Full well of a germanium-on-silicon pixel, dark and strongly lit

Dear colleague,

The full well of your pixel has two temperature trends of opposite sign. The problem below gets both from one electron balance.

PROBLEM

A relaxed Ge film on silicon holds a pinned photodiode: an n layer (the well) between two identical p layers. Both p layers are grounded, and the closed transfer gate passes no electrons. The lower p layer ends at the Ge/Si interface, the upper one at the film surface.

Data of the pixel:
• temperatures T₁ = 200 K and T₂ = 300 K
• area A = 25 µm², well thickness d = 250 nm
• neutral thickness of each p layer w = 500 nm, taken as fixed
• uniform doping Nd = 10¹⁷ cm⁻³ in the well, Na = 10¹⁸ cm⁻³ in the p layers
• photocurrent in strong light Iph = 10 nA at both temperatures, where Iph/q is the rate at which light adds electrons to the well

Compiled values for Ge:
• band gap E₂ = 0.66 eV at 300 K (Wing 2021)
• static dielectric constant ε = 16.2 at 300 K (Ioffe Institute), used at both temperatures

Assumed model parameters:
• electron diffusion coefficient in the p layers D = 50 cm²/s, independent of temperature
• gap E(T) = E₂ + b(T₂ − T) with b = 0.4 meV/K
• intrinsic density from nᵢ² = N₂² (T/T₂)³ exp(−E(T)/kT) with N₂ = 7 × 10¹⁸ cm⁻³

Find (a) the dark full well at T₁ and T₂, (b) the strongly lit full well at T₁ and T₂, and (c) the photocurrent at which the full well is the same at both temperatures.

Premises: full ionisation, Boltzmann statistics, low injection, abrupt depletion edges and currents normal to the layers. Electrons do not recombine in the well, in the depletion regions or inside the p layers. The outer face of each p layer keeps its electrons at the equilibrium density nᵢ²/Na. The leakage is therefore pure diffusion.

Conventions: q > 0 is the elementary charge. The barrier φ is the potential of the neutral well minus that of the neutral p layers. The full well N is the number of electrons in the neutral part of the n layer in steady state.

SOLUTION

Step 1: from barrier to stored charge.

Let each junction deplete a thickness x of the well. Charge neutrality makes the depleted thickness on the p side x Nd/Na. Integrating the field across both sides gives

φ = q Nd x² (1 + Nd/Na) / (2εε₀).

Hence x² = aφ, with

a = 2εε₀ Na / [q Nd (Na + Nd)] = 1.63 × 10⁴ nm²/V.

Two junctions deplete the well, so

N = A Nd (d − 2√(aφ)), for 2√(aφ) < d.

A higher barrier means a smaller full well.

Step 2: from current balance to barrier.

The electron quasi-Fermi level is flat across each depletion region. The electron density at its p-side edge is therefore Nd exp(−qφ/kT). From there the density falls linearly to nᵢ²/Na at the outer face. In steady state the diffusion current through the two p layers equals the photocurrent:

(2qAD/w) [Nd exp(−qφ/kT) − nᵢ²/Na] = Iph.

Define K = 2qAD/(w Na) and Is = K nᵢ². Solving for the barrier gives

φ = (kT/q) ln[ K Na Nd / (Iph + Is) ].

This one formula covers both cases.

Dark, Iph = 0: φ = (kT/q) ln(Na Nd/nᵢ²) = Vbi, the built-in potential.

Strongly lit, Iph ≫ Is: φ = (kT/q) ln(K Na Nd/Iph). The intrinsic density has dropped out, and the band gap with it.

Step 3: signs of the two trends.

In the dark, the model for nᵢ² gives

dVbi/dT = (k/q) [ln(Na Nd/N₂²) − 3 ln(T/T₂) − 3 − b/k].

The bracket decreases with T, so its largest value between T₁ and T₂ is the one at T₁, which is −12.6. It is negative, so Vbi falls and the dark full well rises throughout the interval.

In strong light, let K vary as Tᵐ near the temperature considered, and write L = ln(K Na Nd/Iph). Then

dφ/dT = (k/q)(L + m).

With D constant, m = 0 and φ is proportional to T. The barrier rises with temperature if Iph < K Na Nd, and the lit full well falls. A temperature-dependent K leaves this sign unchanged as long as m > −L. Here L = 13.6.

Step 4: numbers.

The current scale in the logarithm is

K Na Nd = 2qAD Nd/w
= 2q × 25 µm² × 50 cm²/s × 10¹⁷ cm⁻³ / (500 nm)
= 8.01 mA.

The intrinsic densities are nᵢ(T₁) = 5.77 × 10⁹ cm⁻³ and nᵢ(T₂) = 2.00 × 10¹³ cm⁻³. They give the leakage currents Is(T₁) = 2.67 × 10⁻¹⁸ A and Is(T₂) = 3.21 × 10⁻¹¹ A.

(a) Dark

At 200 K: φ = 0.614 V, x = 100 nm, N = 1.25 × 10⁵ electrons.
At 300 K: φ = 0.500 V, x = 90.2 nm, N = 1.74 × 10⁵ electrons.

(b) Strongly lit, with Is kept in the formula

At 200 K: φ = 0.234 V, x = 61.8 nm, N = 3.16 × 10⁵ electrons.
At 300 K: φ = 0.351 V, x = 75.6 nm, N = 2.47 × 10⁵ electrons.

Warming from T₁ to T₂ changes the dark full well by 4.89 × 10⁴ electrons and the lit one by −6.94 × 10⁴ electrons. At T₂, omitting Is would raise the lit barrier by (kT₂/q) ln(1 + Is/Iph) = 0.0828 mV.

(c) Equal full wells

The full wells are equal when the barriers are. Consider the difference φ(T₂) − φ(T₁) as a function of photocurrent. Its derivative changes sign once, from positive to negative, at

[T₁ Is(T₂) − T₂ Is(T₁)] / (T₂ − T₁) = 64.2 pA.

The difference is negative in the dark and positive at 10 nA. It therefore has one zero between these limits.

To find it, suppose that the crossing current I× is much smaller than Is(T₂). The barrier at T₂ is then still Vbi(T₂). Setting the barrier at T₁ equal to it gives

I× = K Na Nd exp[−qVbi(T₂)/(kT₁)] − Is(T₁) = 2.03 fA.

The ratio I×/Is(T₂) = 6.32 × 10⁻⁵ confirms the supposition.

Below I× the warmer pixel holds more electrons. Between I× and 10 nA the colder one does. At I× itself the pixel at T₂ is still in its dark regime, while at T₁ the photocurrent is 760 times the leakage. A light level therefore counts as dark or strong through Iph/Is(T), so quote the photocurrent and the temperature together with each full well you measure.

The curve for T₂ stays level over several decades of photocurrent in which the curve for T₁ is already climbing. Plotted is the full well N against Iph at 200 K and 300 K, with the pixel's dimensions, its doping and D held at the values of the problem. The vertical line marks the crossing at I×.

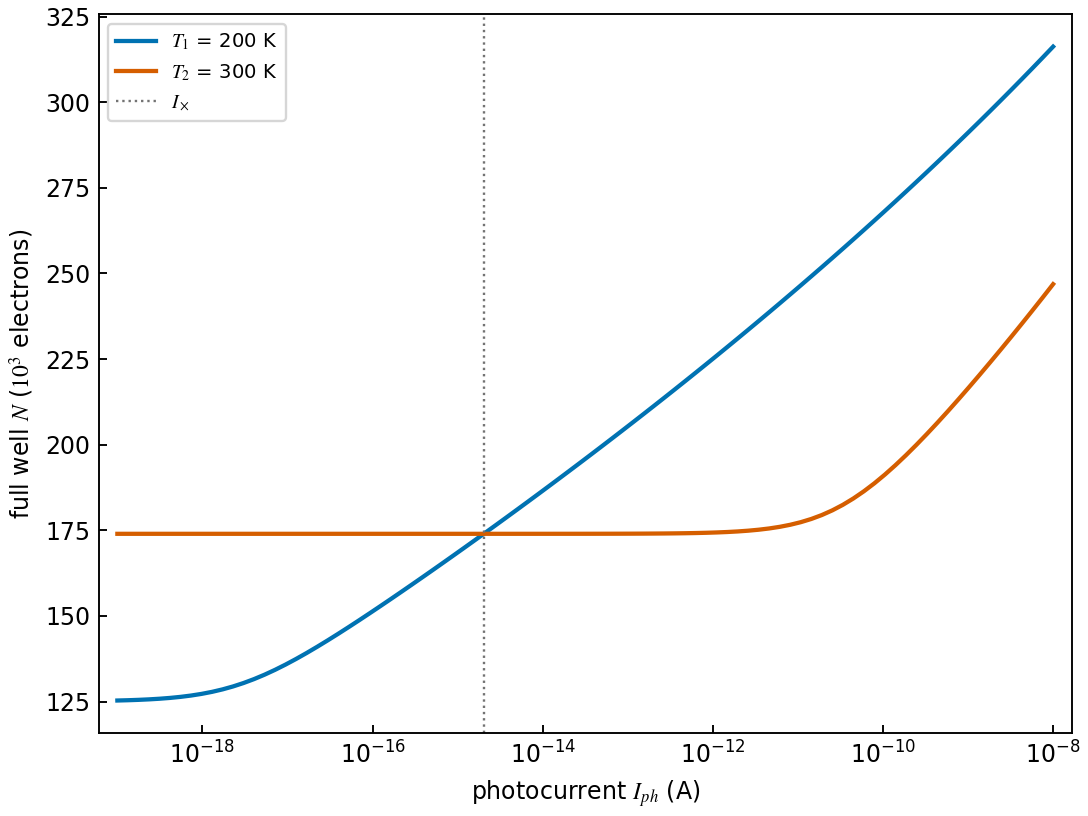

These electron numbers belong to the model with its assumed D, b and N₂. Of these three, the strong-light barrier (kT/q) ln(K Na Nd/Iph) contains D alone.